# Composition and relaxation of a SiGe layer from two lattice parameters, with bowing

**Question.** I have a partly relaxed layer, nominally Si$_{0.5}$Ge$_{0.5}$, on Si(001). X-ray diffraction gives me two lattice parameters of the layer: $a_\parallel$ in the plane and $a_\perp$ along the growth direction. Both depend on the germanium fraction $x$ and on how far the layer has relaxed. How do I separate the two? And if I convert to composition with Vegard's law although the alloy's lattice parameter is bowed, how wrong is $x$, and is the degree of relaxation wrong as well?

## Answer

Elasticity turns the two readings into the lattice parameter $a_0$ that the layer would have without stress. The bowed law then turns $a_0$ into $x$, and comparing $a_\parallel$ with $a_0$ gives the relaxation. With $k=2C_{12}/C_{11}$ for the layer,

$$a_0=\frac{a_\perp+k\,a_\parallel}{1+k}.$$

For positive bowing $b$, Vegard's law gives $x$ too low by $b\,x(1-x)/(a_\mathrm{Ge}-a_\mathrm{Si})$, where $x$ is the true composition. The relaxation obtained from $a_0$ does not suffer from this error. The derivation follows.

### Premises and conventions

1. The axes $x,y,z$ of the elastic problem lie along [100], [010] and [001], with $z$ normal to the surface. As a plain symbol, $x$ is the atomic fraction of germanium.
2. The alloy is uniform and has cubic symmetry when unstressed, with lattice parameter $a_0$.
3. The part of the layer that is measured is uniformly strained. It has the same parameter $a_\parallel$ along [100] and [010], the parameter $a_\perp$ along [001], and right angles between the cell edges.
4. Linear elasticity holds, with $C_{11}>0$ and $C_{12}>0$.
5. The top surface is free of traction.
6. The substrate is unstrained silicon with lattice parameter $a_\mathrm{Si}$.
7. The unstressed alloy obeys

$$a_0(x)=(1-x)\,a_\mathrm{Si}+x\,a_\mathrm{Ge}-b\,x(1-x). \tag{1}$$

With this sign convention, a positive $b$ puts the alloy below the straight line between the end members. I write $\Delta=a_\mathrm{Ge}-a_\mathrm{Si}$ and $\beta=b/\Delta$, and take $\Delta>0$ and $|\beta|<1$.

### Step 1: from two readings to the unstressed parameter

Strain is measured from the layer's own unstressed state, so that zero strain means zero stress:

$$\varepsilon_\parallel=\frac{a_\parallel-a_0}{a_0},\qquad \varepsilon_\perp=\frac{a_\perp-a_0}{a_0}. \tag{2}$$

By premise 3 the normal strains are $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$ and $\varepsilon_{zz}=\varepsilon_\perp$, and the shear strains vanish. Hooke's law for a cubic crystal in its cube axes then gives

$$\sigma_{zz}=C_{11}\varepsilon_{zz}+C_{12}(\varepsilon_{xx}+\varepsilon_{yy})=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel. \tag{3}$$

The free surface requires $\sigma_{zz}=0$ there. Since the strain is uniform, the stress is uniform too, and $\sigma_{zz}$ vanishes throughout the measured region. Hence

$$\varepsilon_\perp=-k\,\varepsilon_\parallel,\qquad k=\frac{2C_{12}}{C_{11}}. \tag{4}$$

The energy gives the same condition. The elastic energy per volume is

$$u=\tfrac12C_{11}(2\varepsilon_\parallel^2+\varepsilon_\perp^2)+C_{12}(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_\perp).$$

At fixed $\varepsilon_\parallel$ its derivative with respect to $\varepsilon_\perp$ is the right side of (3), and its second derivative is $C_{11}>0$. Equation (4) therefore marks the minimum of the energy for a given in-plane strain.

Now insert (2) into (4). The common denominator $a_0$ cancels:

$$a_\perp-a_0=-k\,(a_\parallel-a_0).$$

Collecting the terms in $a_0$ gives $(1+k)a_0=a_\perp+k a_\parallel$, or

$$a_0=\frac{a_\perp+k\,a_\parallel}{1+k}=a_\parallel+\frac{a_\perp-a_\parallel}{1+k}. \tag{5}$$

Because $k>0$, this is a weighted mean, and $a_0$ lies between the two readings. The derivation did not assume that $a_\parallel$ equals the substrate parameter, so (5) covers coherent and partly relaxed layers alike.

If you prefer Poisson's ratio, consider uniaxial stress along [100]. The transverse stress is then zero, so $C_{12}\varepsilon_1+(C_{11}+C_{12})\varepsilon_2=0$, where $\varepsilon_1$ is the axial and $\varepsilon_2$ the transverse strain. This gives $\nu=-\varepsilon_2/\varepsilon_1=C_{12}/(C_{11}+C_{12})$, and therefore $k=2\nu/(1-\nu)$. The factor $k$ differs from $\nu$ because the layer is strained along two directions and because each in-plane strain is held fixed.

### Step 2: from the unstressed parameter to the composition

Define the composition that Vegard's law assigns to $a_0$:

$$x_V=\frac{a_0-a_\mathrm{Si}}{\Delta}. \tag{6}$$

Subtracting $a_\mathrm{Si}$ from (1) and dividing by $\Delta$ gives

$$x_V=x-\beta x(1-x)=\beta x^2+(1-\beta)x. \tag{7}$$

The right side is 0 at $x=0$ and 1 at $x=1$. Its derivative, $1-\beta+2\beta x$, is linear in $x$ and runs from $1-\beta$ to $1+\beta$, so it is at least $1-|\beta|>0$ on this interval. The right side therefore rises steadily, and each $x_V$ between 0 and 1 belongs to one composition.

To find it, square the derivative and use (7):

$$(1-\beta+2\beta x)^2=(1-\beta)^2+4\beta\left[\beta x^2+(1-\beta)x\right]=(1-\beta)^2+4\beta x_V.$$

The quantity in the bracket on the left is positive, so it equals the positive root

$$D=\sqrt{(1-\beta)^2+4\beta x_V}. \tag{8}$$

For $\beta\neq0$ this means $x=(D-1+\beta)/(2\beta)$. Multiplying numerator and denominator by $D+1-\beta$, and using $D^2-(1-\beta)^2=4\beta x_V$, gives

$$x=\frac{2x_V}{1-\beta+D}. \tag{9}$$

This form also covers $\beta=0$, where $D=1$ and $x=x_V$.

### Step 3: the error of Vegard's law

Equation (7) can be read directly as an error formula:

$$x-x_V=\beta x(1-x)=\frac{b\,x(1-x)}{a_\mathrm{Ge}-a_\mathrm{Si}}. \tag{10}$$

For $b>0$ and $0<x<1$ the right side is positive, so Vegard's law gives too little germanium. The reason is that bowing makes the alloy's parameter smaller, and the straight line ascribes the smaller parameter to a lower germanium content. Since $x(1-x)=\tfrac14-(x-\tfrac12)^2$, the error is largest at $x=\tfrac12$, where it equals $\beta/4$.

The $x$ on the right of (10) is the true composition. Suppose you put $x_V$ there instead and use $x_V+\beta x_V(1-x_V)$ as a corrected value. What is still missing is

$$\beta\left[x(1-x)-x_V(1-x_V)\right]=\beta(x-x_V)(1-x-x_V)=\beta^2x(1-x)(1-x-x_V). \tag{11}$$

The first equality is a factorisation and the second uses (10). The remaining error is of second order in $\beta$; equation (9) removes it.

### Step 4: the degree of relaxation

Define the relaxation as the fraction of the way from the substrate's parameter to the layer's unstressed parameter:

$$R=\frac{a_\parallel-a_\mathrm{Si}}{a_0-a_\mathrm{Si}}. \tag{12}$$

A coherent layer has $a_\parallel=a_\mathrm{Si}$ and $R=0$. A stress-free layer has $a_\parallel=a_0$ and $R=1$. The definition needs $a_0\neq a_\mathrm{Si}$, which holds for $x>0$ because the right side of (7) is then positive.

With $a_0$ from (5), neither $x$ nor $b$ enters $R$ for a given $k$. An error in the composition law thus leaves the relaxation untouched.

That protection is lost if the two laws are mixed. Suppose $x_V$ is computed with Vegard's law and then inserted into the bowed law (1) to obtain a "relaxed" parameter $a_0'$. Then

$$a_0'-a_\mathrm{Si}=\Delta x_V-b\,x_V(1-x_V)=(a_0-a_\mathrm{Si})\left[1-\beta(1-x_V)\right],$$

and the relaxation computed with $a_0'$ is

$$R'=\frac{R}{1-\beta(1-x_V)}. \tag{13}$$

For $0<\beta<1$, $0<x_V<1$ and $R>0$ this is too large: the bowing has been subtracted a second time.

The inverse relations serve as a check on any evaluation. Equation (12) gives $a_\parallel$, and inserting it into $a_\perp-a_0=k(a_0-a_\parallel)$ gives $a_\perp$:

$$a_\parallel=a_\mathrm{Si}+R(a_0-a_\mathrm{Si}),\qquad a_\perp=a_0+k(1-R)(a_0-a_\mathrm{Si}). \tag{14}$$

### Step 5: which $k$, and how reading errors propagate

Hooke's law was applied to the layer, so $k$ belongs to the layer. If two candidate values $k_1$ and $k_2$ are used with the same readings, (5) gives

$$a_0(k_2)-a_0(k_1)=\frac{(k_1-k_2)(a_\perp-a_\parallel)}{(1+k_1)(1+k_2)}. \tag{15}$$

The effect vanishes for a stress-free layer, where $a_\perp=a_\parallel$. If $k$ is known as a function of composition, insert $k(x)$ into (5), set the result equal to (1), and solve that equation for $x$.

For small reading errors at fixed $k$, equation (5) gives $\mathrm d a_0=(\mathrm d a_\perp+k\,\mathrm d a_\parallel)/(1+k)$. By (7) and (8), $\mathrm d x_V/\mathrm d x=D$, and by (6), $\mathrm d x_V=\mathrm d a_0/\Delta$. Therefore

$$\mathrm d x=\frac{\mathrm d a_\perp+k\,\mathrm d a_\parallel}{(1+k)\,\Delta\,D}.$$

Differentiating $R(a_0-a_\mathrm{Si})=a_\parallel-a_\mathrm{Si}$ at fixed $a_\mathrm{Si}$ gives $(a_0-a_\mathrm{Si})\,\mathrm dR=\mathrm da_\parallel-R\,\mathrm da_0$, hence

$$\mathrm dR=\frac{(1+k-kR)\,\mathrm da_\parallel-R\,\mathrm da_\perp}{(1+k)(a_0-a_\mathrm{Si})}.$$

If both readings have independent errors with the same standard deviation $u$, the variances add:

$$u_x=\frac{u\sqrt{1+k^2}}{(1+k)\Delta D},\qquad u_R=\frac{u\sqrt{(1+k-kR)^2+R^2}}{(1+k)(a_0-a_\mathrm{Si})}. \tag{16}$$

### Numerical illustration: a partly relaxed layer on Si(001)

Take a model layer of nominal composition Si$_{0.5}$Ge$_{0.5}$ with the made-up readings

- $a_\parallel=$ 5.484 Å,
- $a_\perp=$ 5.579 Å,
- standard deviation $u=$ 0.001 Å for each.

The composition law uses the assumed parameters $a_\mathrm{Si}=$ 5.43 Å, $a_\mathrm{Ge}=$ 5.66 Å and $b=$ 0.03 Å. They give $\Delta=$ 0.230 Å and $\beta=$ 0.1304.

For the elastic ratio I assume that the layer has the same $k$ as silicon. The compiled values for silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018, temperature not stated), so $k=$ 0.7720.

**Unstressed parameter.** Equation (5) gives $a_0=$ 5.5376 Å, between the two readings. The strains from (2) are $\varepsilon_\parallel=$ −0.968 % and $\varepsilon_\perp=$ 0.747 %: the layer is compressed in the plane and extended along the normal.

**Composition.** Equation (6) gives the Vegard value $x_V=$ 0.4679. With $D=$ 1.0001 from (8), equation (9) gives $x=$ 0.5005. Vegard's law is too low by 0.0326, and the formula $b\,x(1-x)/\Delta$ gives 0.0326.

**Relaxation.** Equation (12) gives $R=$ 0.502. Mixing the two composition laws as in (13) would have given 0.539.

| Quantity | Value | Standard deviation from the readings |
|---|---|---|
| Germanium fraction $x$, bowed law | 0.5005 | 0.0031 |
| Germanium fraction $x_V$, Vegard's law | 0.4679 | 0.0031 |
| Relaxation $R$ | 0.502 | 0.008 |

The standard deviations treat $k$, $a_\mathrm{Si}$, $a_\mathrm{Ge}$ and $b$ as fixed. The shift caused by neglecting the bowing is more than five times $u_x$, so in this model the readings are precise enough to make the choice of composition law matter.

The correction to the Vegard value vanishes at both end members and is largest near the middle of the composition range. The first-order estimate $\beta x_V(1-x_V)$ is too small for germanium-poor layers and too large for germanium-rich ones, compared with the full correction $x-x_V$ from (9). Both are plotted against $x_V$ at fixed $\beta=$ 0.1304.

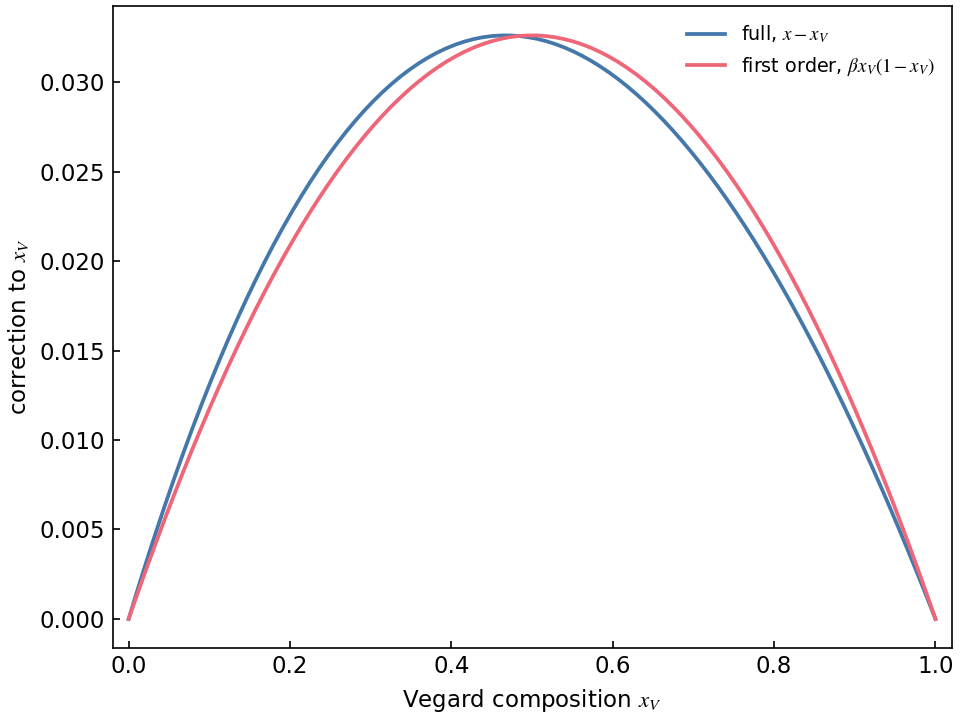

**Influence of $k$.** With an assumed alternative $k=$ 0.75 for the layer, the same readings give $x=$ 0.5034 and $R=$ 0.499. The composition rises by 0.0029, which is less than the bowing shift.

**Check.** Inserting $x$ into (1), and the resulting $a_0$ with $R$ into (14), returns $a_\parallel=$ 5.484 Å and $a_\perp=$ 5.579 Å, the two readings. For this model layer the answer is therefore a germanium fraction of 0.500 and a relaxation of 50.2 %.